Appendix: Double loop and storage efficiency of a two-sublattice antiferroelectric capacitor

PROBLEM

Two model capacitors, X and Y, stand for films of La-doped lead zirconate titanate (PZT) between metal electrodes. Each film has two sublattices with polarisations Pa and Pb along the film normal, uniform in space. The total polarisation is P = Pa + Pb, and E is the field in the film. At the fixed working temperature, the free energy per volume is

F = f(Pa² + Pb²) + g Pa Pb + h(Pa⁴ + Pb⁴) − E(Pa + Pb), with h > 0.

The coefficients are assumed:

• film X: f = -5 × 10⁷ V m/C
• film Y: f = 5 × 10⁷ V m/C
• both films: g = 2.5 × 10⁸ V m/C and h = 3 × 10⁹ V m⁵/C³

Both films have thickness d = 200 nm and electrode area 0.01 mm². The field rises slowly from zero to E_m = 800 kV/cm and returns slowly to zero. The film stays in a minimum of F until that minimum disappears, then relaxes at constant field to a remaining minimum. Leakage is absent.

(a) Find the zero-field susceptibility dP/dE of film X.
(b) Find the fields and voltages at which film X switches on the way up and on the way down.
(c) Find the energy that film X takes up and returns per cycle, and its efficiency.
(d) Repeat the calculation for film Y and compare the two films.

SOLUTION

1. Polar and antipolar coordinates

Let A = Pa − Pb. Then Pa = (P + A)/2 and Pb = (P − A)/2, and the free energy becomes

F = (2f + g)P²/4 + (2f − g)A²/4 + h(P⁴ + 6P²A² + A⁴)/8 − EP.

A stationary state satisfies two conditions:

∂F/∂A = A[(2f − g)/2 + (h/2)A² + (3h/2)P²] = 0
∂F/∂P = (2f + g)P/2 + (h/2)P³ + (3h/2)PA² − E = 0

The first condition gives two branches. The polar branch has A = 0. The antipolar branch has

A² = (g − 2f)/h − 3P².

At P = 0 this requires g > 2f.

The derivation below assumes g > 3f and f + g > 0. Three further inequalities follow from these two:

• 4g = (g − 3f) + 3(f + g) > 0
• 2(g − f) = (g − 3f) + (f + g) > 0
• 4(g − 2f) = 3(g − 3f) + (f + g) > 0

Both films meet the two premises. For X, f is negative and g exceeds −f. For Y, f is positive and g exceeds 3f = 1.50 × 10⁸ V m/C.

2. Antipolar branch and forward switching

Inserting A² into the second condition gives the field on the antipolar branch:

E_A(P) = 2(g − f)P − 4hP³.

Its slope at P = 0 is 2(g − f), so at zero field

dP/dE = 1/[2(g − f)].

Stability follows from the second derivatives of F. On this branch ∂²F/∂A² = hA², which is positive for A ≠ 0. The determinant of the second derivatives is

hA²[2(g − f) − 12hP²] = hA² dE_A/dP.

The branch is therefore a minimum while E_A rises with P. It loses stability at

P_F = √[(g − f)/(6h)].

The field there is the forward switching field:

E_F = E_A(P_F) = (4/3)(g − f)√[(g − f)/(6h)] = (8/3)(g − f)√[(g − f)/(24h)].

The antipolar amplitude A vanishes at

P_B = √[(g − 2f)/(3h)].

Since P_B² − P_F² = (g − 3f)/(6h) > 0, the film still has A ≠ 0 when it reaches P_F.

3. Polar branch and backward switching

With A = 0 the field is

E_P(P) = (2f + g)P/2 + (h/2)P³.

The mixed second derivative is zero on this branch. Stability against A requires

(2f − g)/2 + (3h/2)P² > 0, that is |P| > P_B.

In that range ∂²F/∂P² = (2f + g)/2 + (3h/2)P² > g > 0, so the state is a minimum and E_P rises with P. On the way down the polar state loses stability at P_B. The field there is the backward switching field:

E_B = E_P(P_B) = (2/3)(f + g)√[(g − 2f)/(3h)] = (4/3)(f + g)√[(g − 2f)/(12h)].

It is positive because f + g > 0. The two branches meet at P_B, so E_A(P_B) = E_B. Since E_A falls between P_F and P_B, it follows that E_B < E_F.

For |E| < E_B the minima are therefore the antipolar states, a pair ±A with equal P. For E > E_F the minimum is polar. Between E_B and E_F both kinds exist, which gives one hysteresis loop at positive field. The symmetry (E, P) → (−E, −P) gives the second loop at negative field.

4. End points of the two jumps

At E_F the film jumps from P_F to P_1, the root of E_P(P_1) = E_F with P_1 > P_B.

At E_B it jumps from P_B to P_2 on the antipolar branch. The equation E_A(P) = E_B has the known root P_B. Dividing out the factor P − P_B leaves

P² + P P_B + P_B² = (g − f)/(2h) = 3P_F².

The positive root is

P_2 = [−P_B + √(12P_F² − 3P_B²)]/2.

It is positive because 3P_F² − P_B² = (f + g)/(6h) > 0.

5. Work and efficiency

The electrode charge per area is D = ε₀E + P, and the source delivers the work ∫E dD per volume. Let Φ = F + EP, evaluated on each branch:

Φ_A(P) = −(g − 2f)²/(8h) + (g − f)P² − hP⁴
Φ_P(P) = (2f + g)P²/4 + hP⁴/8

On each branch dΦ/dP = E, so the polarisation work along a branch equals the change of Φ. In a jump at constant field, the work exceeds the change of Φ by the dissipated energy. The two jumps dissipate, per volume,

q_F = Φ_A(P_F) − Φ_P(P_1) + E_F(P_1 − P_F)
q_B = Φ_P(P_B) − Φ_A(P_2) − E_B(P_B − P_2)

Let P_m be the root of E_P(P_m) = E_m with P_m > P_B. The energy stored at the top of the cycle, relative to the zero-field state, is

S = ε₀E_m²/2 + Φ_P(P_m) − Φ_A(0).

The source supplies S and also the loss of the first jump. It recovers S less the loss of the second jump:

W_in = S + q_F
W_out = S − q_B
η = W_out/W_in = (S − q_B)/(S + q_F)

6. Numbers for film X

(a) Here g − f = 3.00 × 10⁸ V m/C, so

dP/dE = 1/(2 × 3.00 × 10⁸ V m/C) = 1.67 × 10⁻⁹ C/(V m).

Divided by ε₀, this is a dimensionless susceptibility of 188.

(b) The polarisations at the two stability limits are

P_F = √[3.00 × 10⁸ V m/C ÷ (6 × 3 × 10⁹ V m⁵/C³)] = 0.129 C/m²
P_B = √[3.50 × 10⁸ V m/C ÷ (3 × 3 × 10⁹ V m⁵/C³)] = 0.197 C/m²

The unit under each root is C²/m⁴. The switching fields are

E_F = (4/3) × 3.00 × 10⁸ V m/C × 0.129 C/m² = 5.16 × 10⁷ V/m = 516 kV/cm
E_B = (2/3) × 2.00 × 10⁸ V m/C × 0.197 C/m² = 2.63 × 10⁷ V/m = 263 kV/cm

Multiplied by d, they give 10.3 V on the way up and 5.26 V on the way down. The top voltage is E_m d = 16 V, so the film does enter the polar state.

(c) The remaining polarisations are

P_1 = 0.275 C/m²
P_2 = 0.0457 C/m²
P_m = 0.332 C/m²

The products (V m/C)(C²/m⁴) and (V m⁵/C³)(C⁴/m⁸) both equal J/m³. The energy densities are

S = 13.9 J/cm³
q_F = 1.62 J/cm³
q_B = 2.53 J/cm³
W_in = 15.5 J/cm³
W_out = 11.3 J/cm³

The efficiency is η = 73.2 %. The film volume is 0.01 mm² × 200 nm = 2.00 × 10⁻¹⁵ m³. Per cycle the capacitor takes up 30.9 nJ and returns 22.6 nJ. The difference, 8.30 nJ, is dissipated.

7. Numbers for film Y and comparison

(d) The same formulas with f = 5 × 10⁷ V m/C give

P_F = 0.105 C/m²
P_B = 0.129 C/m²
E_F = 281 kV/cm, or 5.62 V
E_B = 258 kV/cm, or 5.16 V
P_1 = 0.138 C/m²
P_2 = 0.0798 C/m²
P_m = 0.276 C/m²
W_in = 9.86 J/cm³
W_out = 9.76 J/cm³
η = 99.0 %

Per cycle, film Y takes up 19.7 nJ and returns 19.5 nJ.

The interval E_F − E_B is 253 kV/cm in X and 22.9 kV/cm in Y. Film Y has the narrower loop and the higher efficiency, while film X returns more energy per cycle at the same top field. These results belong to the model with its assumed coefficients.

The polarisation work ∫E dP of section 5 is the area under the curves of E against P, drawn for f = -5 × 10⁷ V m/C (X) and f = 5 × 10⁷ V m/C (Y), with g = 2.5 × 10⁸ V m/C and h = 3 × 10⁹ V m⁵/C³ in both films. The horizontal segments are the jumps at E_F and E_B, and the area between the rising and falling curves is the energy dissipated per volume, which is much larger in X than in Y. Each cycle turns back at the line E_m = 800 kV/cm, above which the curves only continue the polar branch.

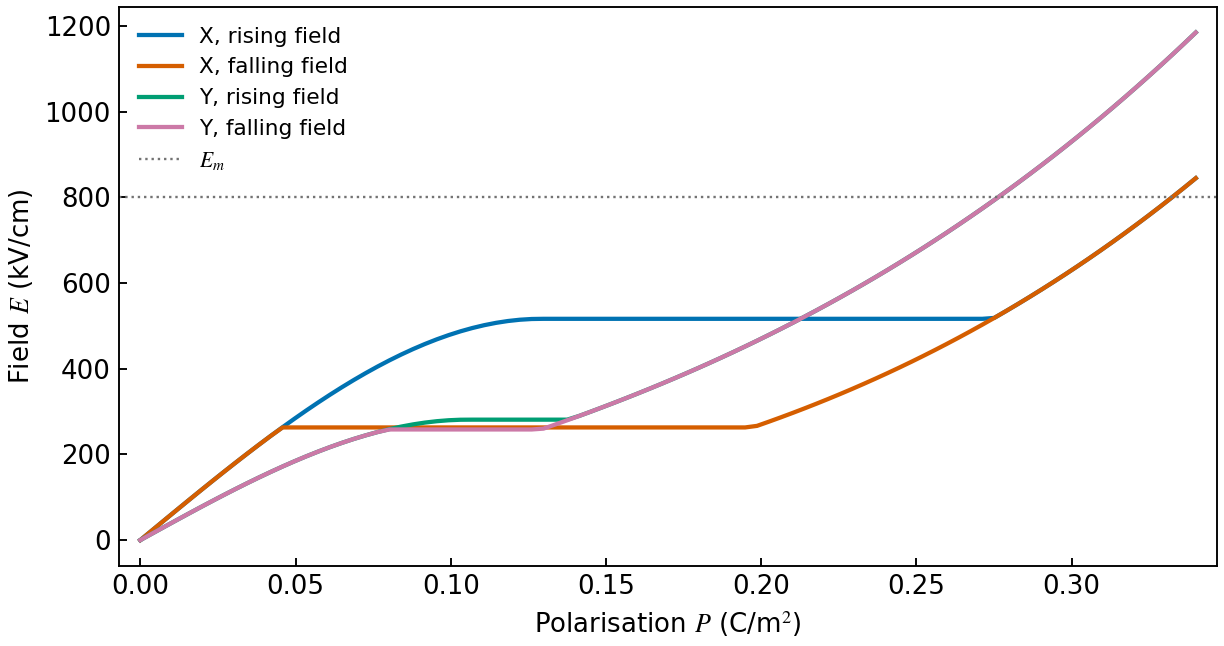

The top field also affects the efficiency. For E_m > E_F, the losses q_F and q_B do not depend on E_m, while

dS/dE_m = ε₀E_m + E_m dP_m/dE_m > 0
dη/dS = (q_F + q_B)/(S + q_F)² > 0

Within the model, raising the top field therefore raises the efficiency of either film.